PROBLEM

A dilute gas consists of identical molecules without internal energy. Its transport coefficients are expressed by the collision integrals Ω(l,j).

(a) Derive the recursion that gives the temperature derivative of Ω(l,j).
(b) Express the local temperature exponents of viscosity, thermal conductivity and self-diffusion through ratios of collision integrals.
(c) For a repulsive force proportional to r^(−ν), with ν > 2, show that the viscosity η and the conductivity λ vary as T^s, and that the diffusion coefficient D at fixed pressure varies as T^(1+s), where s = 1/2 + 2/(ν−1).
(d) Apply the result to a variable-hard-sphere (VHS) model of O2 with the assumed exponent s = 0.77.

SOLUTION

PREMISES AND CONVENTIONS

P1. Collisions are binary, elastic and classical. Each molecule has mass m, so the reduced mass of a pair is μ = m/2. The relative speed before the collision is g, the relative kinetic energy is E = μg²/2, and the deflection angle in the centre-of-mass frame is χ. The differential cross section dσ depends on E and χ.

P2. The transport cross sections are

Q_l(E) = ∫ (1 − cos^l χ) dσ, l = 1, 2.

For a central force dσ = 2πb db, where b is the impact parameter. Q_l describes a single collision, so at given E it does not depend on the gas temperature T.

P3. With γ² = E/(kT), where k is the Boltzmann constant, the collision integrals are

Ω(l,j) = √(kT/(2πμ)) ∫₀^∞ e^(−γ²) γ^(2j+3) Q_l dγ, j = 1, 2, 3, …

The index j is a positive integer; the letter s is kept for the temperature exponent.

P4. Q_l is positive and obeys a bound Q_l(E) ≤ C₁E^(−c) + C₂E^d with constants C₁, C₂ ≥ 0, c < 3 and d ≥ 0. This makes every integral below converge.

P5. The transport coefficients are those of the first Chapman–Enskog approximation (lowest order in Sonine polynomials):

η = (5/8) kT / Ω(2,2),
λ = (15k/(4m)) η,
D = (3/8) (kT)² / (p m Ω(1,1)).

Here p = nkT is the pressure, n is the number density, and D is the self-diffusion coefficient.

PART (a): THE RECURSION

Step 1. Move the temperature out of the cross section.

In P3 the integration variable is γ, and Q_l is evaluated at E = kTγ². Differentiating in that form would require the derivative of Q_l. This is avoided by taking E itself as the variable. From γ² = E/(kT) at fixed T,

2γ dγ = dE/(kT).

Splitting off one factor γ gives

γ^(2j+3) dγ = γ^(2j+2) γ dγ = (E/(kT))^(j+1) dE/(2kT).

The collision integral becomes

Ω(l,j) = √(kT/(2πμ)) · (1/2) (kT)^(−j−2) ∫₀^∞ e^(−E/(kT)) E^(j+1) Q_l(E) dE.

Collect the powers of T in front. The square root contributes 1/2 and the other factor contributes −j−2, so

Ω(l,j) = B_j T^(−j−3/2) J_j(T),

J_j(T) = ∫₀^∞ e^(−E/(kT)) E^(j+1) Q_l(E) dE,

B_j = k^(−j−3/2) / (2√(2πμ)).

The temperature now stands in the prefactor and in the exponential, while Q_l(E) is free of it.

Step 2. Differentiate J_j.

For fixed E,

T ∂/∂T e^(−E/(kT)) = (E/(kT)) e^(−E/(kT)).

The derivative may be taken inside the integral. To see this, let T lie between two positive temperatures T_a < T_b. The T-derivative of the integrand is then at most

e^(−E/(kT_b)) E^(j+2) Q_l(E) / (kT_a²).

By P4 this bound is integrable: near E = 0 it behaves no worse than E^(j+2−c), whose exponent exceeds −1, and at large E the exponential controls every power. It does not depend on T, so dominated convergence permits the interchange. Therefore

T dJ_j/dT = (1/(kT)) ∫₀^∞ e^(−E/(kT)) E^(j+2) Q_l(E) dE = J_(j+1)/(kT).

Step 3. Differentiate the product.

The product rule applied to B_j T^(−j−3/2) J_j gives

T dΩ(l,j)/dT = −(j+3/2) B_j T^(−j−3/2) J_j + B_j T^(−j−3/2) J_(j+1)/(kT).

The first term is −(j+3/2) Ω(l,j). In the second term, B_j/k = B_(j+1) and T^(−j−3/2)/T = T^(−(j+1)−3/2). The second term is thus Ω(l,j+1). Hence

T dΩ(l,j)/dT = Ω(l,j+1) − (j+3/2) Ω(l,j).   [R]

This is the required recursion. No particular force law has been used.

Step 4. Check with a constant cross section.

If Q_l is constant, the substitution y = γ² gives

∫₀^∞ e^(−γ²) γ^(2j+3) dγ = (1/2) ∫₀^∞ e^(−y) y^(j+1) dy = (j+1)!/2.

Then Ω(l,j+1)/Ω(l,j) = j+2, and the right side of [R] is (j+2−j−3/2) Ω(l,j) = Ω(l,j)/2. This agrees with Ω(l,j) ∝ √T.

Step 5. The form for reduced integrals.

Let Ω₀(l,j) be the collision integral for a constant reference cross section Q₀,l, and define Ω*(l,j) = Ω(l,j)/Ω₀(l,j). By Step 4, T dΩ₀(l,j)/dT = Ω₀(l,j)/2 and Ω₀(l,j+1) = (j+2) Ω₀(l,j). Insert Ω = Ω₀Ω* in [R] and divide by Ω₀(l,j):

T dΩ*(l,j)/dT + (1/2) Ω*(l,j) = (j+2) Ω*(l,j+1) − (j+3/2) Ω*(l,j).

Moving the term with 1/2 to the right gives

T dΩ*(l,j)/dT = (j+2) [Ω*(l,j+1) − Ω*(l,j)].

The coefficients of the recursion therefore depend on whether the integrals are reduced. The rest of the solution uses the unreduced Ω and [R].

PART (b): LOCAL TEMPERATURE EXPONENTS

Dividing [R] by Ω(l,j) yields

d ln Ω(l,j)/d ln T = Ω(l,j+1)/Ω(l,j) − j − 3/2.

Viscosity. By P5, ln η = ln T − ln Ω(2,2) + constant. With l = j = 2,

d ln η/d ln T = 1 − [Ω(2,3)/Ω(2,2) − 7/2] = 9/2 − Ω(2,3)/Ω(2,2).   [V]

Thermal conductivity. The factor 15k/(4m) does not depend on T, so λ has the same local exponent as η.

Self-diffusion. At fixed p, ln D = 2 ln T − ln Ω(1,1) + constant. With l = j = 1,

(d ln D/d ln T) at fixed p = 2 − [Ω(1,2)/Ω(1,1) − 5/2] = 9/2 − Ω(1,2)/Ω(1,1).   [S]

A power law in T results when these ratios are independent of temperature. Part (c) shows that they are so for a power-law force.

PART (c): REPULSIVE POWER-LAW FORCE

Step 1. The orbit and its single parameter.

Let the repulsive force be F(r) = κ r^(−ν), with κ > 0 and ν > 2. The potential energy that vanishes at infinity is

U(r) = ∫_r^∞ κ x^(−ν) dx = κ / ((ν−1) r^(ν−1)).

Let θ be the polar angle in the orbital plane. Conservation of angular momentum and of energy reads

r² dθ/dt = g b,
(dr/dt)² = g² [1 − b²/r² − 2U/(μg²)].

Put u = b/r. Dividing the angular rate by the radial rate gives, on either branch of the orbit,

|dθ/du| = 1 / √(1 − u² − 2U/(μg²)).

The potential term becomes

2U/(μg²) = (2/(ν−1)) · (κ/(μg²b^(ν−1))) · u^(ν−1).

Define the dimensionless impact parameter

β = b (μg²/κ)^(1/(ν−1)).

Then κ/(μg²b^(ν−1)) = β^(−(ν−1)), and

2U/(μg²) = (2/(ν−1)) (u/β)^(ν−1).

The expression under the root falls steadily from 1 at u = 0, so it has one positive zero u_m, the point of closest approach. The two branches are mirror images and sweep equal angles. Since an undeflected path sweeps the angle π,

χ = π − 2 ∫₀^(u_m) du / √(1 − u² − (2/(ν−1)) (u/β)^(ν−1)).

Given ν, the right side contains no parameter except β. Thus χ = χ(β).

Step 2. The transport cross section.

From the definition of β, b = β (κ/(μg²))^(1/(ν−1)), so at fixed g

b db = (κ/(μg²))^(2/(ν−1)) β dβ.

With the abbreviation a = 2/(ν−1), this gives

Q_l = 2π A_l (κ/(μg²))^a,   A_l = ∫₀^∞ (1 − cos^l χ(β)) β dβ.

The number A_l depends on l and ν, but not on g or T.

Step 3. Convergence of A_l.

At small β the integrand is at most 2β, which is integrable. At large β the deflection is small and follows, to lowest order in the force, from the transverse momentum gained along a straight path with coordinate z:

χ ≃ (1/(μg²)) ∫_(−∞)^∞ κ b (b²+z²)^(−(ν+1)/2) dz.

With z = bx this becomes

χ ≃ β^(−(ν−1)) ∫_(−∞)^∞ (1+x²)^(−(ν+1)/2) dx = β^(−(ν−1)) √π Γ(ν/2)/Γ((ν+1)/2).

For small χ, 1 − cos^l χ ≃ lχ²/2. The integrand of A_l therefore falls as β^(1−2(ν−1)), and its integral converges at the upper end when 2(ν−1) > 2, that is, when ν > 2. This is the stated condition. It also gives a < 2, so Q_l ∝ E^(−a) satisfies P4.

Step 4. The collision integral.

Since μg² = 2E = 2kTγ²,

Q_l = 2π A_l (κ/(2kT))^a γ^(−2a).

Insert this in P3. The substitution y = γ² gives

∫₀^∞ e^(−γ²) γ^(2j+3−2a) dγ = (1/2) ∫₀^∞ e^(−y) y^(j+1−a) dy = Γ(j+2−a)/2.

The result is

Ω(l,j) = √(kT/(2πμ)) π A_l (κ/(2kT))^a Γ(j+2−a).

The square root supplies T^(1/2) and the cross section supplies T^(−a). Hence Ω(l,j) ∝ T^(1/2−a) for every l and j considered.

Step 5. The transport coefficients.

Insert this scaling in P5:

η ∝ T / T^(1/2−a) = T^(1/2+a),
λ ∝ η ∝ T^(1/2+a),
D ∝ T² / (p T^(1/2−a)) = T^(3/2+a)/p.

With s = 1/2 + a = 1/2 + 2/(ν−1), these are

η ∝ T^s,   λ ∝ T^s,   D ∝ T^(1+s) at fixed p.

At fixed number density p is proportional to T, so one power of T cancels and D ∝ T^s.

Step 6. Check through the recursion.

The property Γ(x+1) = xΓ(x) gives Ω(l,j+1)/Ω(l,j) = j+2−a, which is independent of T. Formula [V] then yields 9/2 − (4−a) = 1/2 + a = s. Formula [S] yields 9/2 − (3−a) = 3/2 + a = 1 + s. Both exponents agree with Step 5.

Two special cases follow from the expression for s. For ν → ∞, a → 0 and s → 1/2, the exponent of a constant cross section. For ν = 5, a = 1/2 and s = 1, so η is proportional to T.

The temperature exponent s of viscosity and conductivity is plotted against the force exponent ν, with the limit s = 1/2 and the case ν = 5 marked. It falls steeply for soft repulsion, passes through 1 at ν = 5 and then approaches the constant-cross-section value only slowly.

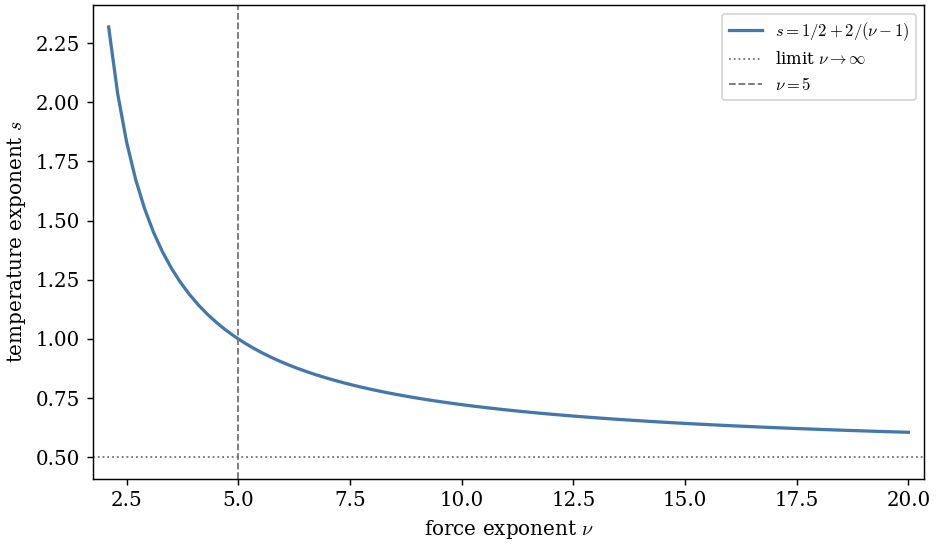

PART (d): VHS MODEL OF O2

Step 1. The model.

Each O2 molecule is represented by a particle of mass m = 32 amu without internal energy. The conductivity below is therefore the translational conductivity of the model. Scattering is isotropic in the centre-of-mass frame, and the total cross section is

σ_T(E) = σ₀ (kT₁/E)^a,   a = s − 1/2.

The exponent s = 0.77 is assumed, as is the cross section σ₀ = 0.5 nm² at the relative energy E = kT₁. The temperatures are T₁ = 300 K and T₂ = 600 K, and the pressure is p = 10 Pa at both.

The energy exponent is a = 0.27. A repulsive force with the same energy dependence of Q_l has

ν = 1 + 2/a = 8.41.

The VHS model takes over this energy dependence and prescribes isotropic scattering in place of the angular distribution of that force.

Step 2. Cross sections and collision integrals.

For isotropic scattering cos χ = c is uniformly distributed between −1 and 1, so

Q_l = σ_T · (1/2) ∫_(−1)^1 (1 − c^l) dc.

This gives Q₁ = σ_T and Q₂ = (2/3) σ_T. Since E = kTγ², σ_T = σ₀ (T₁/T)^a γ^(−2a). The integral over γ is the one in part (c), Step 4, and 2πμ = πm, so

Ω(1,1) = √(kT/(πm)) σ₀ (T₁/T)^a Γ(3−a)/2,
Ω(2,2) = √(kT/(πm)) σ₀ (T₁/T)^a Γ(4−a)/3.

Step 3. Transport coefficients of the model.

Substitution in P5 gives

η = (15/8) √(πmkT) (T/T₁)^a / (σ₀ Γ(4−a)),
λ = (15k/(4m)) η,
D = 3kT √(πmkT) (T/T₁)^a / (4 p m σ₀ Γ(3−a)).

The explicit powers of T are 1/2 + a = s in η and 3/2 + a = 1 + s in D, as required.

Step 4. Numerical values.

At T₁:
η = 22.8 μPa s
λ = 22.2 mW/(m K)
D = 0.194 m²/s

At T₂:
η = 38.9 μPa s
λ = 37.9 mW/(m K)
D = 0.663 m²/s

The scaling laws give the same ratios directly:

η(T₂)/η(T₁) = λ(T₂)/λ(T₁) = (T₂/T₁)^s = 1.71,
D(T₂)/D(T₁) = (T₂/T₁)^(1+s) = 3.41.

The assumed σ₀ cancels in these ratios. They depend on the assumed exponent s and on the temperature ratio. The diffusion ratio exceeds the viscosity ratio by the factor T₂/T₁ = 2, which comes from the fall of the number density at fixed pressure.